\section*{Margin comments on the quasi-resonant S + P interaction of unlike atoms}

\textbf{The statement under comment.} Two unlike neutral atoms A and B stand a distance $R$ apart. Each has a ground level S and an excited level P. At infinite separation the pair A$^*$B lies an energy $\delta>0$ above the pair AB$^*$, and the energy of AB$^*$ at infinite separation is the zero of energy. The interaction turns the two asymptotes into
\begin{equation}
E_\pm(R)=\frac{\delta}{2}\pm\sqrt{\frac{\delta^2}{4}+\frac{\kappa^2C^2}{R^6}},\qquad C=\frac{d_Ad_B}{4\pi\varepsilon_0},
\label{main}
\end{equation}
with $\kappa=2$ for $\Sigma$ states and $\kappa=1$ for $\Pi$ states. The lower level is attractive and the upper level is equally repulsive. Both go over from $R^{-6}$ to $R^{-3}$ behaviour around
\begin{equation}
R_c=\left(\frac{2\kappa C}{\delta}\right)^{1/3}.
\label{rc}
\end{equation}
SI units are used. In Gaussian units the factor $4\pi\varepsilon_0$ is replaced by 1.

\paragraph{1. On ``two atoms'': the premises.}
(a) The nuclei are fixed, with A at the origin and B at $R$ on the positive $z$ axis. (b) The interaction is the instantaneous Coulomb interaction. (c) The charge clouds do not overlap, so that electrons need not be exchanged between the atoms and products of atomic states suffice. (d) Level S has total angular momentum 0 and even parity. Level P has total angular momentum 1 and odd parity. Both have total spin 0. (e) The state space consists of the six products with one excitation,
\begin{equation}
|P_iS\rangle\ \ (\text{A excited}),\qquad |SP_i\rangle\ \ (\text{B excited}),\qquad i=x,y,z .
\label{basis}
\end{equation}
Here $P_x,P_y,P_z$ are the real combinations of the P level that transform like the components of a vector. Premise (e) leaves out the dispersion energy due to all other atomic levels, so \eqref{main} is the energy of the six-state model.

\paragraph{2. On ``the interaction'': where the dipole form comes from.}
Let charge $q_i$ of atom A sit at $\mathbf r_i$ from nucleus A, and charge $q_j$ of atom B at $\mathbf r_j$ from nucleus B. With $\mathbf s=\mathbf r_j-\mathbf r_i$ their distance is $|R\hat{\mathbf z}+\mathbf s|$. Expansion of $(R^2+2Rs_z+s^2)^{-1/2}$ in powers of $\mathbf s$ gives
\begin{equation}
\frac{1}{|R\hat{\mathbf z}+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+\dots
\label{taylor}
\end{equation}
Multiply by $q_iq_j/(4\pi\varepsilon_0)$ and sum over both atoms. A term that depends on the coordinates of one atom alone is multiplied by the total charge of the other atom, which is zero. The first two terms of \eqref{taylor} vanish for this reason. In the third, the products of a coordinate of A with a coordinate of B survive. From $3s_z^2$ comes $-6z_iz_j$, and from $-s^2$ comes $+2\,\mathbf r_i\cdot\mathbf r_j$. Half their sum is $\mathbf r_i\cdot\mathbf r_j-3z_iz_j$. With the dipole operators $\mathbf d^A=\sum_iq_i\mathbf r_i$ and $\mathbf d^B=\sum_jq_j\mathbf r_j$ the result is
\begin{equation}
V=\frac{d^A_xd^B_x+d^A_yd^B_y-2\,d^A_zd^B_z}{4\pi\varepsilon_0R^3}.
\label{vdd}
\end{equation}

\paragraph{3. On the missing higher multipoles.}
The full expansion is a sum of products of a multipole operator of A, of rank $l_A$, and one of B, of rank $l_B$. By the Wigner--Eckart theorem, an operator of rank $l$ has a matrix element between angular momenta 0 and $j$ only if $l=j$. Two cases arise within the basis \eqref{basis}.

\emph{The excitation stays on its atom.} The other atom goes from S to S, which requires rank 0. The multipole of rank 0 is the total charge, and this is zero. The interaction therefore has no matrix element between two states with the excitation on the same atom, whatever the ranks.

\emph{The excitation changes atoms.} Each atom goes between S and P, which requires $l_A=l_B=1$. This is the dipole--dipole term \eqref{vdd}.

Within the six states, \eqref{vdd} thus represents the whole multipole series. In particular, a quadrupole moment of the P level causes no first-order energy here, because the partner in level S offers no multipole for it to act on.

\paragraph{4. On ``$d_A$'' and ``$d_B$'': a component, not a total.}
Reflection in the plane $x=0$ leaves $S$ and $P_z$ unchanged and reverses $d_x$. Hence $\langle S|d_x|P_z\rangle$ equals its own negative and is zero. The same argument removes every element with unequal indices. Rotations by a right angle carry one axis into another, so the three elements with equal indices are the same number. The phases of the P states can be chosen to make it real and positive:
\begin{equation}
\langle S|d^A_i|P_j\rangle=d_A\,\delta_{ij},\qquad \langle S|d^B_i|P_j\rangle=d_B\,\delta_{ij}.
\label{dip}
\end{equation}
Here $\delta_{ij}$ is the Kronecker symbol. If a transition is instead specified by its line strength, defined as the sum of squared elements $\mathcal S=\sum_{ij}|\langle S|d_i|P_j\rangle|^2$, then $\mathcal S=3d^2$. The product needed in \eqref{main} becomes $d_A^2d_B^2=\mathcal S_A\mathcal S_B/9$. Putting line strengths in place of squared components would make the coefficient of $R^{-6}$ nine times too large.

\paragraph{5. On ``$\kappa=2$ and $\kappa=1$'': the six states fall into three pairs.}
Equations \eqref{vdd} and \eqref{dip} give
\begin{equation}
\langle P_iS|V|SP_j\rangle=W_i\,\delta_{ij},\qquad W_z=-\frac{2C}{R^3},\qquad W_x=W_y=+\frac{C}{R^3}.
\label{w}
\end{equation}
Each $|P_iS\rangle$ is coupled to the $|SP_i\rangle$ of the same index and to no other state of the basis. The pair with $i=z$ has angular momentum projection 0 on the axis and forms the $\Sigma$ states. The pairs with $i=x$ and $i=y$ have equal couplings. Their combinations $P_x\pm iP_y$ carry projections $\pm1$, so they form the doubly degenerate $\Pi$ states. In all cases $|W|=\kappa C/R^3$. The number $\kappa$ is a magnitude, and the sign of $W$ returns in comment 8.

\paragraph{6. On the states with no excitation and with two.}
The dipole operator is odd under inversion of an atom, so within the levels S and P it turns S into P and P into S. Acting on both atoms at once, \eqref{vdd} leads from SS to PP, from PP to SS, and from PS to SP or back. It does not connect the states \eqref{basis} with SS or PP. Adding those ten states to the basis, with the interaction still given by \eqref{vdd}, leaves \eqref{main} unchanged.

\paragraph{7. On the square root.}
In the order $|P_iS\rangle,\ |SP_i\rangle$, each pair has the Hamiltonian
\begin{equation}
H=\begin{pmatrix}\delta&W\\ W&0\end{pmatrix},\qquad \det(H-E)=E^2-\delta E-W^2=0 .
\label{h}
\end{equation}
Solving the quadratic equation and inserting $W^2=\kappa^2C^2/R^6$ gives \eqref{main}. The sum and the product of the roots are
\begin{equation}
E_++E_-=\delta,\qquad E_+E_-=-W^2 .
\label{vieta}
\end{equation}
The sum rule can be read as $E_+-\delta=-E_-$. The upper level rises above its asymptote by as much as the lower level sinks below its own. This holds at every $R$ covered by the premises, not just in the leading term.

\paragraph{8. On what the two states look like.}
Write an eigenstate as $a|P_iS\rangle+b|SP_i\rangle$ with $a^2+b^2=1$. The second row of the eigenvalue equation reads $Wa=Eb$. For the lower level $E_-<0$, so $a$ and $b$ have the same sign if $W<0$ and opposite signs if $W>0$. By \eqref{dip}, the mean product of the two dipoles is
\begin{equation}
\langle d^A_id^B_i\rangle=2ab\,d_Ad_B .
\label{corr}
\end{equation}
It is positive in the lower $\Sigma$ state, where the dipoles are correlated head to tail along the axis. It is negative in the lower $\Pi$ state, where they are correlated antiparallel across the axis. The mean dipole of either atom is zero, since $d^A_i$ or $d^B_i$ alone leads out of the basis. The attraction comes from the correlation.

The share of the excitation found on A follows from the Hellmann--Feynman theorem. Since $\partial H/\partial\delta$ is the projector on $|P_iS\rangle$,
\begin{equation}
a^2=\frac{\partial E_-}{\partial\delta}=\frac12\left(1-\frac1s\right),\qquad s=\sqrt{1+x^2},\qquad x=\frac{2|W|}{\delta}=\left(\frac{R_c}{R}\right)^3 .
\label{share}
\end{equation}
The derivative is taken at fixed $W$. The last equality uses the definition \eqref{rc}.

\paragraph{9. On ``attraction $R^{-6}$'': the law and its error.}
In the variables of \eqref{share} the lower level is
\begin{equation}
E_-=-\frac{\delta}{2}(s-1).
\label{scaled}
\end{equation}
Because $(s-1)(s+1)=x^2$, this can be rewritten without approximation as
\begin{equation}
E_-=-\frac{C_6}{R^6}\,\frac{2}{1+s},\qquad C_6=\frac{\kappa^2C^2}{\delta}.
\label{c6}
\end{equation}
For $R\to\infty$, $s\to1$ and the second factor tends to 1. What remains is the second-order perturbation energy $W^2/(0-\delta)$ with the one intermediate state that $V$ reaches. At finite $R$, $s>1$, so the pure $R^{-6}$ law overstates the attraction. The missing fraction is
\begin{equation}
1-\frac{2}{1+s}=\frac{s-1}{s+1}=\frac{x^2}{(1+s)^2}\le\frac{x^2}{4}=\frac14\left(\frac{R_c}{R}\right)^6 .
\label{err}
\end{equation}
At $R=R_c$, where $s=\sqrt2$, the true lowering in the model is 0.828 times the value of the $R^{-6}$ law.

\paragraph{10. On ``$R^{-3}$'': measured from where?}
For $R\ll R_c$, within the premises, $x$ is large and $s=x+1/(2x)+\dots$. This gives
\begin{equation}
E_\pm=\frac{\delta}{2}\pm\left(|W|+\frac{\delta^2}{8|W|}+\dots\right).
\label{near}
\end{equation}
The $R^{-3}$ law refers to the midpoint $\delta/2$ of the two asymptotes. Measured from there, the relative correction is $1/(2x^2)$. Measured from its own asymptote, the lower level is $-|W|+\delta/2-\dots$, and the relative correction is $1/x$, of first order. A plot of $|E_-|$ against $R$ therefore approaches the $R^{-3}$ line more slowly than a plot of the half-splitting $(E_+-E_-)/2$.

\paragraph{11. On ``around $R_c$'': what happens there.}
The distance $R_c$ is where the two terms under the root of \eqref{main} are equal, that is, where $|W|=\delta/2$. It is not where the two power laws $|W|$ and $W^2/\delta$ meet. They meet at $|W|=\delta$, which is the shorter distance $R_c/2^{1/3}$. There both laws give a lowering of $\delta$, while \eqref{scaled} with $x=2$ gives 0.618$\,\delta$.

The local exponent shows how gradual the change is. From \eqref{scaled},
\begin{equation}
\frac{d\ln(s-1)}{d\ln x}=\frac{x^2}{s(s-1)}=1+\frac1s .
\label{dlog}
\end{equation}
Since $x\propto R^{-3}$, it follows that
\begin{equation}
n=-\frac{d\ln|E_-|}{d\ln R}=3\left(1+\frac1s\right).
\label{n}
\end{equation}
The exponent falls steadily from 6 at large $R$ towards 3 for $x\to\infty$. At $R_c$ it is 5.12, still nearer to 6 than to 3. The halfway value $n=9/2$ requires $s=2$, hence $x=\sqrt3$ and $R=R_c/3^{1/6}$.

The lowering $-E_-$ in units of $\delta$ is plotted against $R/R_c$ on logarithmic axes, together with the two power laws; in these variables one curve serves both symmetries and every $\delta$. It stays below both laws, bends gradually from one slope to the other, and the laws themselves cross at a distance shorter than $R_c$.

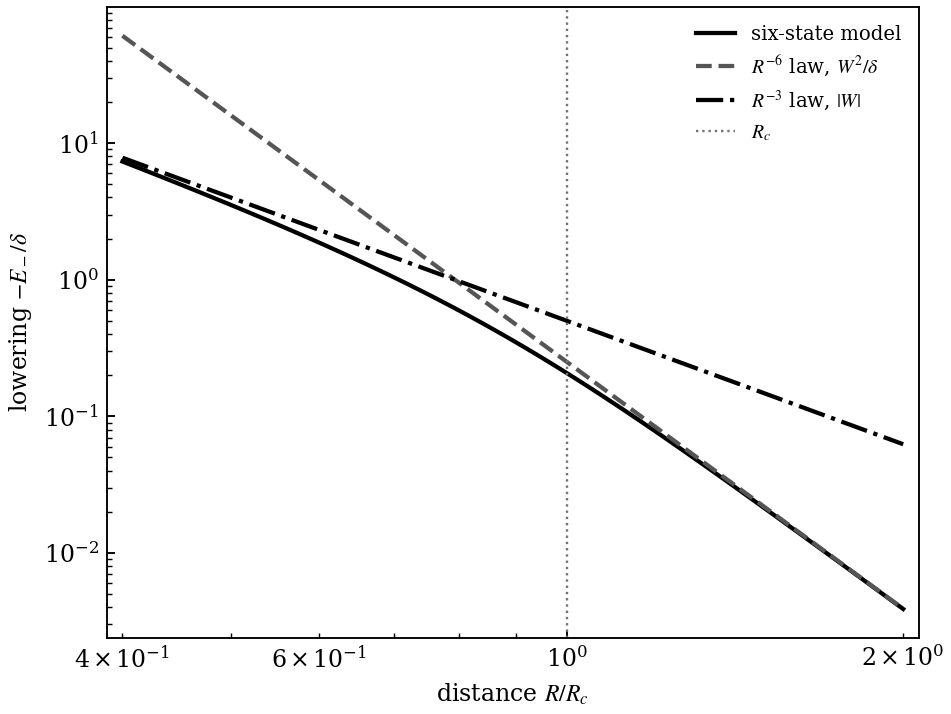

\paragraph{12. A worked case: Ca($^1$P) + Sr and Ca + Sr($^1$P).}
Let A be calcium and B strontium, represented by a model pair. Its parameters are assumed: $d_A=$ 2.8 $ea_0$, $d_B=$ 3.0 $ea_0$, and an asymptote Ca($^1$P) + Sr that lies $\delta=$ 250 meV above Ca + Sr($^1$P). The numbers below are properties of this model. The dipoles give $C=$ 0.0339 eV\,nm$^3$. The distance chosen is $R=$ 0.9 nm, and the premises of comment 1 are taken to hold there.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $\Sigma$ & $\Pi$\\
\hline
$R_c$ from \eqref{rc} (nm) & 0.815 & 0.647\\
$C_6$ from \eqref{c6} (meV\,nm$^6$) & 18.4 & 4.59\\
$|W|$ from \eqref{w} (meV) & 92.9 & 46.5\\
Lowering by $C_6/R^6$ (meV) & 34.5 & 8.64\\
Lowering $-E_-$ from \eqref{main} (meV) & 30.8 & 8.36\\
Upper level $E_+$ from \eqref{main} (meV) & 281 & 258\\
Share $a^2$ on Ca, lower level & 0.0987 & 0.0313\\
Local exponent $n$ from \eqref{n} & 5.41 & 5.81\\
\hline
\end{tabular}
\end{center}

The distance exceeds $R_c$ for both symmetries, so both lower levels are still closer to the $R^{-6}$ regime. The $C_6$ values stand in the ratio 4, the square of the ratio of the $\kappa$. The lowerings at this distance stand in the smaller ratio 3.68, because the factor $2/(1+s)$ in \eqref{c6} reduces the more strongly coupled $\Sigma$ state more. The lower $\Sigma$ level of the model pair thus lies 30.8 meV below Ca + Sr($^1$P), and the upper $\Sigma$ level lies the same 30.8 meV above Ca($^1$P) + Sr.